The Hull-Dobell theorem: when a linear congruential generator has full period

Premises and statement

All variables in the proof are integers. Fix a modulus m ≥ 2, a multiplier a, an increment c ≥ 0 and a seed x_0 between 0 and m − 1. The generator is

x_(n+1) = (a x_n + c) mod m.   (1)

Here "mod m" gives the remainder between 0 and m − 1, and u ≡ v (mod m) means that m divides u − v. We take a ≥ 2, which loses nothing because adding m to a leaves (1) unchanged. By convention gcd(0, m) = m.

There are m possible states and each fixes the next, so the sequence eventually enters a cycle. The length of that cycle is the period, and a period of m is called full. A cycle of length m contains every state. Full period for one seed therefore implies full period for every seed.

Theorem. The generator (1) has full period if and only if

(A) gcd(c, m) = 1,
(B) every prime factor of m divides a − 1,
(C) 4 divides a − 1 if 4 divides m.

Step 1. Solve the recurrence

Define the geometric sum S_n(a) = 1 + a + … + a^(n−1), with S_0 = 0. It obeys S_(n+1) = a S_n + 1, so induction on n gives

x_n ≡ a^n x_0 + c S_n(a) (mod m).

Subtracting x_0 and using a^n − 1 = (a − 1) S_n(a) gives

x_n − x_0 ≡ S_n(a) [(a − 1) x_0 + c] (mod m).   (2)

The sequence is back at its seed when m divides the right side.

Step 2. Reduce to prime powers

Let q ≥ 2 divide m. A congruence modulo m also holds modulo q, so the remainders y_n = x_n mod q obey

y_(n+1) = (a y_n + c) mod q.   (3)

They form a generator of the same kind, with period at most q.

Suppose (1) has full period. Every remainder modulo m then recurs indefinitely, and so does every remainder modulo q. A state that recurs lies on the cycle, so (3) has full period for every such divisor q.

For the converse, write m as a product of powers q_1, q_2, … of distinct primes, and suppose that (3) has full period for each of them. Start from x_0 = 0. Then q_i divides x_n if and only if q_i divides n. The q_i are pairwise coprime, so x_n = 0 if and only if their product m divides n. The first return is at n = m, which is full period.

Step 3. The conditions are necessary

Assume full period and let p be a prime factor of m. By Step 2 the generator modulo p has period p for every seed.

If p divided c, the state 0 would map to itself modulo p, giving period 1. Hence no prime factor of m divides c, which is (A).

If p did not divide a − 1, then a − 1 would have an inverse modulo p, and the congruence (a − 1) y + c ≡ 0 (mod p) would have a solution y. This state maps to itself, again giving period 1. Hence (B) holds.

If 4 divides m, then (B) makes a odd, so a ≡ 1 or 3 (mod 4). In the second case the seed 0 gives x_2 ≡ c (1 + a) ≡ 0 (mod 4). The period modulo 4 is then at most 2, whereas Step 2 requires 4. Hence (C) holds.

Step 4. Count the prime factors of the geometric sum

For a prime p and a positive integer n, let v_p(n) be the number of times p divides n. Unique factorisation gives v_p(rn) = v_p(r) + v_p(n).

Lemma. Let p divide a − 1, and if p = 2 let 4 divide a − 1. Then for all n ≥ 1

v_p(S_n(a)) = v_p(n).   (4)

Proof. Splitting a sum of rn terms into r blocks of n terms gives

S_(rn)(a) = S_n(a) S_r(b), with b = a^n.   (5)

Since a − 1 divides b − 1, we can write b = 1 + tp, where t is even if p = 2.

If p does not divide r, each of the r terms of S_r(b) is congruent to 1 modulo p. Then S_r(b) ≡ r (mod p), and this factor contributes no power of p.

If r = p, the binomial theorem gives b^j ≡ 1 + jtp (mod p²). Summing over j from 0 to p − 1,

S_p(b) ≡ p + t p² (p − 1)/2 (mod p²).

For odd p the number (p − 1)/2 is an integer, and for p = 2 the number t/2 is an integer. In both cases the last term is a multiple of p². Thus S_p(b) ≡ p (mod p²), and this factor contributes one power of p.

Now start from S_1 = 1 and build up the index n one prime factor at a time, using (5). Each factor p raises v_p of the sum by one, and every other prime leaves it unchanged. This proves (4).

Step 5. The conditions are sufficient

Assume (A), (B) and (C), and let q = p^e be one of the prime powers of Step 2.

If q = 2, then a and c are odd. The recurrence is y → y + 1 modulo 2, which has period 2.

In every other case (B) and (C) supply the premises of the lemma. For the seed 0, equation (2) reads x_n ≡ c S_n(a) (mod q). By (A), p does not divide c, so q divides x_n if and only if v_p(S_n(a)) ≥ e. By (4) this is the same as v_p(n) ≥ e. The first return to 0 is therefore at n = p^e = q.

The period is full for each prime power, and by Step 2 it is full modulo m. This completes the proof of the theorem.

Step 6. Moduli that are powers of two

For m = 2^w with w ≥ 2, the conditions reduce to c odd and a ≡ 1 (mod 4).

The lowest k bits of x_n, for 1 ≤ k ≤ w, are the number x_n mod 2^k. By (3) their period is at most 2^k, however large w is. It equals 2^k when the generator has full period.

Now take c = 0, which violates (A), and let w ≥ 3. If a is even, x_n = 0 for n ≥ w and the period is 1. If a is odd, a − 1 and a + 1 are consecutive even numbers, one of them a multiple of 4, so 8 divides a² − 1. The lemma then applies to the multiplier a². From a^(2r) − 1 = (a² − 1) S_r(a²) we obtain

v_2(a^(2r) − 1) = v_2(a² − 1) + v_2(r) ≥ 3 + v_2(r).   (6)

Setting r = 2^(w−3) gives a^(m/4) ≡ 1 (mod m). For c = 0 and w ≥ 3 the period is therefore at most m/4.

The bound is reached for a ≡ 3 (mod 8) and an odd seed. To show this, work modulo 2^k with 3 ≤ k ≤ w. An odd seed is invertible, so a return after n steps means a^n ≡ 1 (mod 2^k). Odd n cannot serve, because then a^n ≡ 3 (mod 8). For n = 2r we use v_2(a − 1) = 1 and v_2(a + 1) = 2, so that (6) requires 3 + v_2(r) ≥ k. The smallest such r is 2^(k−3), and

period modulo 2^k = 2^(k−2).   (7)

Modulo 8 the sequence alternates between x_0 and 3x_0. These two classes together contain 2^(k−2) remainders modulo 2^k, the same number as the period. The cycle thus consists of all members of the two classes, each taken once.

Illustration: RANDU picking sites in a Cu-Au alloy

RANDU has a = 2^16 + 3 = 65539, c = 0 and m = 2^31. We take the seed x_0 = 1. Since a ≡ 3 (mod 8), equation (7) gives a period of 2^29 = 5.37 × 10⁸, and the cycle consists of all states congruent to 1 or 3 modulo 8.

The model crystal is a face-centred cubic lattice with an assumed edge of L = 16 cubic cells. It has N = 4L³ = 2^14 = 16384 sites, numbered

s = β + 4(i + L j + L² l).

The cell indexes i, j, l run from 0 to L − 1. The sublattice index β is 0 for the cube corner and 1, 2, 3 for the face centres. The starting configuration has composition Cu₃Au, with 4096 Au atoms on β = 0 and Cu on the other sites. Each trial move takes the next two numbers from the generator, converts them to sites and proposes to exchange the two atoms. The generator serves for these draws alone, and any acceptance test takes its random numbers from a separate source.

Sites from the low bits. Let s_n = x_n mod N. By (7) with k = 14, the site sequence repeats after 4096 draws and reaches a quarter of the lattice. Since β = s mod 4, the sublattice index alternates between 1 and 3, and no Au site is ever picked. Every move exchanges Cu with Cu. The crystal stays perfectly ordered, whatever the temperature, the interactions and the acceptance rule.

Setting c = 1 satisfies (A), but a ≡ 3 (mod 4) still violates (C). The bracket in (2) is now odd, so a return modulo N requires N to divide S_n(a). For odd n this sum is odd. For n = 2r it equals (1 + a) S_r(a²), which contains 2 + v_2(r) factors of 2. The first return is at r = N/4, so N/2 = 8192 sites are reached. The index β alternates between 1 and 0, and the atoms on the other two sublattices never move.

Keeping c = 1 and raising the multiplier by 2, to 65541, satisfies all three conditions. Each site is then picked once in every N draws. Because the site sequence has the even period N, the moves repeat the same N/2 disjoint pairs, and each atom remains confined to two sites.

The three generators are compared with independent draws by the fraction of the $N$ = 16384 sites that their low bits have picked after $n$ draws, starting from the seed 1. Each generator picks a new site at every draw until its period ends, so the fraction stops at 1/4 for RANDU, at 1/2 with $c$ = 1, and at 1 when all three conditions hold. Independent draws, for which the expected fraction is $1 - (1 - 1/N)^n$, repeat sites along the way and approach complete coverage only gradually.

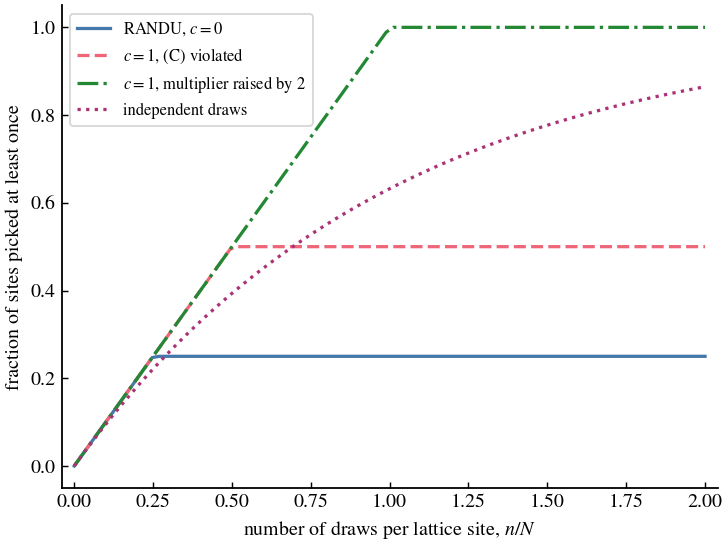

Sites from the high bits. Return to RANDU and let s_n = ⌊N x_n/m⌋, where ⌊ ⌋ rounds down. Each site now corresponds to m/N = 2^17 consecutive states, a quarter of which are congruent to 1 or 3 modulo 8. Every site, Cu or Au, is therefore picked m/(4N) = 32768 times per period.

These equally frequent picks are not independent. From (a − 3)² = 2^32 = 2m it follows that a² ≡ 6a − 9 (mod m), and so

x_(n+2) − 6 x_(n+1) + 9 x_n ≡ 0 (mod m).

Write N x_n/m = s_n + f_n, with a fractional part 0 ≤ f_n < 1. Multiplying the relation by N/m gives

s_(n+2) ≡ 6 s_(n+1) − 9 s_n − [f_(n+2) − 6 f_(n+1) + 9 f_n] (mod N).

The bracket is an integer lying strictly between −6 and 10, so it takes at most 15 values. Once two successive sites are known, the next is one of at most 15 of the 16384 sites, or 0.092 % of the lattice.